\section*{Axial intensity behind a round mask opening: limits and scaling}

\subsection*{Premises and closed form}

I take a scalar, monochromatic plane wave at normal incidence, with time factor $e^{-i\omega t}$ and unit intensity. The field in the mask plane is 1 inside a circle of radius $a$ and 0 outside. The gap $g>0$ is measured from this plane along the axis, $\lambda$ is the wavelength in the gap, and $k=2\pi/\lambda$. With $r=\sqrt{g^2+\rho^2}$, the first Rayleigh--Sommerfeld integral on the axis is
\begin{equation}
U(g)=-\frac{\partial}{\partial g}\int_0^a \frac{e^{ikr}}{r}\,\rho\,d\rho .
\end{equation}
Since $\rho\,d\rho=r\,dr$, the integral equals $(e^{ikR}-e^{ikg})/(ik)$ with $R=\sqrt{g^2+a^2}$. Differentiating, with $\partial R/\partial g=g/R$, I get
\begin{equation}
U=e^{ikg}-\frac{g}{R}e^{ikR},\qquad
I=1+c^2-2c\cos\Phi ,
\end{equation}
where $c=g/R$ and $\Phi=k(R-g)$. An equivalent form writes $I$ as a sum of two non-negative terms:
\begin{equation}
I=(1-c)^2+4c\sin^2(\Phi/2).
\end{equation}

\subsection*{Dimensional analysis}

Three lengths enter and $I$ is a pure number, so two groups suffice. I choose $\zeta=g/a$ and $\kappa=ka$:
\begin{equation}
c=\frac{\zeta}{\sqrt{1+\zeta^2}},\qquad
\Phi=\kappa\left(\sqrt{1+\zeta^2}-\zeta\right)=\frac{\kappa}{\sqrt{1+\zeta^2}+\zeta}.
\end{equation}
Scaling $a$, $g$ and $\lambda$ by one factor leaves $I$ unchanged. The Fresnel number $N=a^2/(\lambda g)=\kappa/(2\pi\zeta)$ is a combination of the two groups.

\subsection*{Large $\zeta$ at fixed $N$}

I put $\kappa=2\pi N\zeta$ and expand in $\zeta^{-2}$. Then $c=1-1/(2\zeta^2)+\dots$ and $\Phi=\pi N-\pi N/(4\zeta^2)+\dots$, so
\begin{equation}
I=4\sin^2\frac{\pi N}{2}-\frac{1}{\zeta^2}\left[2\sin^2\frac{\pi N}{2}+\frac{\pi N}{2}\sin\pi N\right]+O(\zeta^{-4}).
\end{equation}
The leading term depends on $N$ alone, which gives the reduced scaling $g\propto a^2$ at fixed $\lambda$. It requires $\zeta\gg1$ and also a small phase error, $\kappa/(8\zeta^3)\ll1$. The second condition has its crossover at $g=(ka^4/8)^{1/3}$.

\subsection*{Gap: far and near}

For $g\to\infty$ at fixed $a$ and $\lambda$, $N$ falls as well. Expanding both $c$ and $\Phi$ in $1/\zeta$ gives
\begin{equation}
I=\frac{\kappa^2}{4\zeta^2}\left[1+\frac{1}{\zeta^2}\left(\frac{1}{\kappa^2}-1-\frac{\kappa^2}{48}\right)+O(\zeta^{-4})\right].
\end{equation}
The leading term is $(\pi N)^2$, an inverse-square law in the gap. I place the crossover from oscillation to this tail where the argument $\pi N/2$ of the sine is 1, at $g=\pi a^2/(2\lambda)$.

For $g\to0$ at fixed $\kappa$,
\begin{equation}
I=1-2\zeta\cos\kappa+\zeta^2(1-2\kappa\sin\kappa)+O(\zeta^3).
\end{equation}
The intensity returns to the incident value. The expansion of the phase needs $kg\ll1$, so one crossover is $g=1/k$; the expansion of $c$ adds $g=a$.

\subsection*{Radius: small and large}

At fixed $g$ and $\lambda$ I use $w=a^2/g^2$ and $p=kg$. For a small hole,
\begin{equation}
I=\frac{w^2}{4}\left[1+p^2-w\left(\frac32+p^2\right)+O(w^2)\right].
\end{equation}
Thus $I\propto a^4$. The terms $1$ and $p^2$ exchange dominance at $g=1/k$. The phase reaches $\Phi=1$ at $a=\sqrt{2g/k+1/k^2}$, which I take as the upper crossover of this regime when $kg>1$.

For a large hole I set $b=g/a$ and $\theta=k(a-g)$. Here $R=a+g^2/(2a)+\dots$, hence
\begin{equation}
I=1-2b\cos\theta+b^2(1+p\sin\theta)+O(b^3).
\end{equation}
This needs $b\ll1$ and $pb/2\ll1$, so its crossover radius is the larger of $g$ and $kg^2/2$. The ripple amplitude falls as $1/a$.

\subsection*{Wavelength: long and short}

At fixed $a$ and $g$, small $k$ gives
\begin{equation}
I=(1-c)^2+c\,k^2(R-g)^2+O(k^4).
\end{equation}
The two terms are equal at $\lambda=2\pi(R-g)\sqrt c/(1-c)$, and the phase reaches 1 at $\lambda=2\pi(R-g)$.

For $k\to\infty$ there is no pointwise limit, because $\Phi$ grows without bound and $I$ keeps sweeping from $(1-c)^2$ to $(1+c)^2$. An average with equal weight over wave numbers from 0 to $K$ does converge:
\begin{equation}
\langle I\rangle=1+c^2-2c\,\frac{\sin[K(R-g)]}{K(R-g)} .
\end{equation}
Its correction is bounded by $2c/[K(R-g)]$.

\subsection*{Where the oscillations sit}

Setting $R-g=m\lambda/2$ and squaring $R=g+m\lambda/2$ gives
\begin{equation}
g_m=\frac{a^2}{m\lambda}-\frac{m\lambda}{4},\qquad m=1,2,\dots<\frac{2a}{\lambda}.
\end{equation}
At odd $m$ the intensity is $(1+c)^2$, and at even $m$ it is $(1-c)^2>0$. The Fresnel term vanishes at even $N$, so near those points its absolute error can be small while its relative error is not. At $g_1$ the slope is $dI/dg=2(1+c)a^2/R^3>0$, so the nearby maximum lies at a larger gap than $g_1$.

\subsection*{Numbers for the via}

I take a via opening of radius 1 $\mu$m, a wavelength of 365 nm in a gap of refractive index 1, and $g=$ 3 $\mu$m. Then $\zeta=$ 3, $\kappa=$ 17.2 and $N=$ 0.913. The closed form gives $I=$ 3.684, against 3.926 from the Fresnel term and 3.665 with its correction.

The crossover gaps are:
\begin{itemize}
\item $1/k$: 0.0581 $\mu$m;
\item $g=a$: 1 $\mu$m;
\item unit phase error, $(ka^4/8)^{1/3}$: 1.29 $\mu$m;
\item start of the tail, $\pi a^2/(2\lambda)$: 4.30 $\mu$m.
\end{itemize}
The point $g_1$ is at 2.65 $\mu$m, and the maximum beside it is at 2.72 $\mu$m. The chosen gap lies beyond this maximum but before the tail.

The closed form has its minimum at a smaller gap than the Fresnel term, while toward large gaps the two curves merge. Both are plotted against $g$ at fixed $a=$ 1 $\mu$m and $\lambda=$ 365 nm, with vertical lines at the crossovers for unit phase error and for the start of the tail.

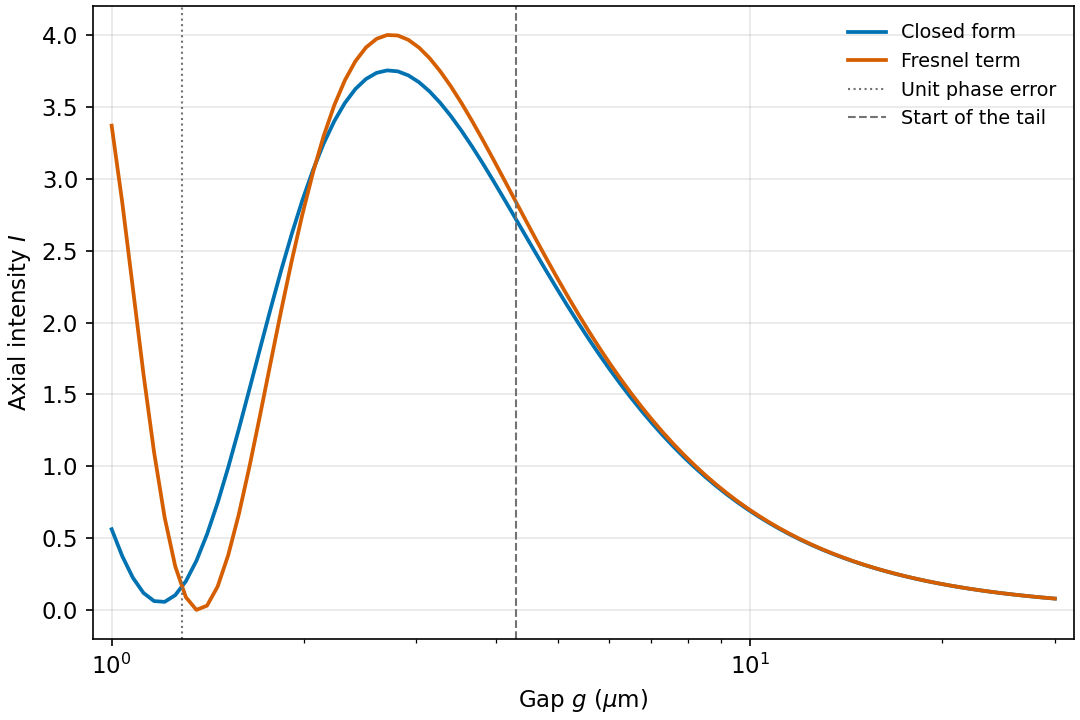

At this gap the crossover radii are 0.593 $\mu$m for the small hole and 77.5 $\mu$m for the large one. The crossover wavelengths are 1.02 $\mu$m for unit phase and 19.4 $\mu$m for equal terms.

I check three of the series, using the large-hole form for the first row:

\begin{center}
\begin{tabular}{lccc}
Gap ($\mu$m) & Closed form & Leading & With correction\\
\hline
0.1 & 1.207 & 1.195 & 1.209\\
3 & 3.684 & 3.926 & 3.665\\
30 & 0.08166 & 0.08231 & 0.08166
\end{tabular}
\end{center}

In all three rows the correction reduces the error.

Finally I test the reduced scaling by halving $a$ and quartering $g$ at fixed $\lambda$. This keeps $N$ and halves $\zeta$. The closed form changes to 3.123, while the Fresnel term stays put. Its error grows by a factor 3.31, compared with the factor 4 of the leading correction. Shrinking the via at constant $N$ therefore lowers the axial intensity here; scaling $\lambda$, $a$ and $g$ by one common factor leaves it unchanged.